## Undercut in a thick HSQ wall

Electrons of 20 keV expose an HSQ film of thickness $H$ = 500 nm on silicon. A wide feature is modelled as the uniformly exposed half-plane $x<0$, so positive $x$ points outward. Depth $z$ runs from the top surface to the silicon. Energies are densities relative to the forward plateau, which is taken to be the same at every depth.

The model has these premises:

- The forward kernel is $e^{-r^2/\alpha^2}/(\pi\alpha^2)$, and its range $\alpha(z)$ increases strictly with depth, from $\alpha_0$ to $\alpha_H$.
- Backscatter adds $\eta\rho$, independent of depth and constant across the edge. Here $\eta$ is the ratio of backscattered to forward energy and $\rho$ the local pattern coverage.
- HSQ is a negative resist: it remains where the energy is at least $\tau$, with $\eta\rho<\tau<1+\eta\rho$.

The assumed parameters are $\alpha_0$ = 10 nm, $\alpha_H$ = 60 nm, $\eta$ = 0.6, $\rho$ = 0.5 and $\tau$ = 0.9. The undercut is $u=x(0)-x(H)$. It is positive when the base is recessed, and a negative value means a foot.

### A wrong attempt

**This derivation is wrong.** It argues that backscatter comes from the silicon and therefore shapes the wall by acting at the base alone. The forward range is kept at $\alpha_0$ throughout:

$$\text{top:}\quad \tfrac12\operatorname{erfc}\frac{x}{\alpha_0}=\tau,\qquad
\text{base:}\quad \tfrac12\operatorname{erfc}\frac{x}{\alpha_0}+\eta\rho=\tau .$$

Subtracting the two edge positions gives

$$u_{\text{wrong}}=\alpha_0\left[\operatorname{erf}^{-1}(1-2\tau)-\operatorname{erf}^{-1}(1+2\eta\rho-2\tau)\right].$$

The value is −7.27 nm, a foot. The attempt concludes that the wall would be vertical without backscatter.

### The symptom and the faulty lines

At the claimed top edge the forward energy alone equals $\tau$. Backscatter is present there too, so the total is $\tau+\eta\rho$ = 1.20, above the threshold $\tau$ = 0.9. The point is not on the developed edge.

The top equation is faulty because it omits $\eta\rho$, and the base equation is faulty because it uses $\alpha_0$ instead of $\alpha_H$. Restoring $\eta\rho$ at the top while keeping $\alpha=\alpha_0$ makes the two equations identical, and the wall becomes vertical for any $\eta\rho$ in the permitted range. Backscatter alone therefore produces no undercut. The growth of $\alpha$ must enter.

### The mended derivation

Integrating the forward kernel over the half-plane gives, at each depth,

$$\tfrac12\operatorname{erfc}\frac{x}{\alpha(z)}+\eta\rho=\tau .$$

With $\operatorname{erfc}=1-\operatorname{erf}$ this becomes

$$x(z)=\alpha(z)\,C,\qquad C=\operatorname{erf}^{-1}(1+2\eta\rho-2\tau).$$

The slope is $dx/dz=C\,d\alpha/dz$. Since $\alpha$ increases strictly, the wall is vertical if and only if $C=0$, that is,

$$\tau=\tfrac12+\eta\rho .$$

Because $\operatorname{erf}^{-1}$ is odd, the undercut is

$$u=(\alpha_H-\alpha_0)\operatorname{erf}^{-1}(2\tau-1-2\eta\rho).$$

A threshold above $\tfrac12+\eta\rho$ gives an undercut, and one below it gives a foot.

The mended undercut rises with the threshold and changes sign at $\tau=\tfrac12+\eta\rho$, whereas the wrong expression gives a foot throughout the plotted range. Both are drawn as $u$ against $\tau$, with $\alpha_0$ = 10 nm, $\alpha_H$ = 60 nm, $\eta$ = 0.6 and $\rho$ = 0.5 held fixed.

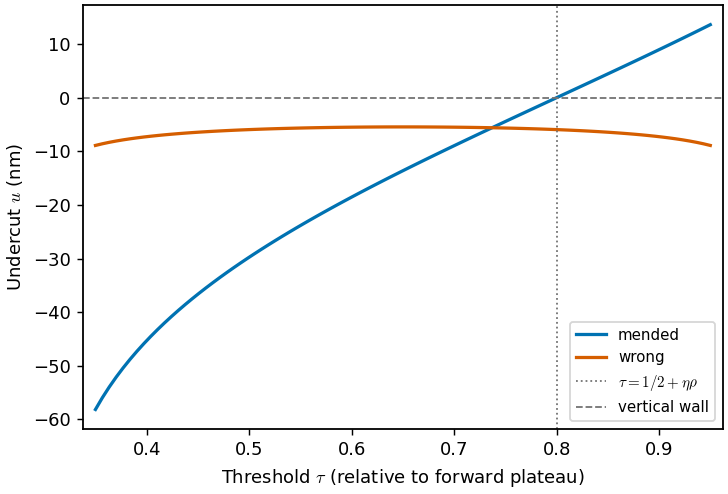

### Size of the error

| | Top edge (nm) | Base edge (nm) | $u$ (nm) |
|---|---:|---:|---:|
| Wrong | −9.06 | −1.79 | −7.27 |
| Mended | −1.79 | −10.7 | 8.96 |

The wrong result misses the model's undercut by 16.2 nm and has the opposite sign. Its remedy fails as well: setting $\eta\rho=0$ at the same $\tau$ raises the undercut to 45.3 nm, because $u$ decreases as $\eta\rho$ increases.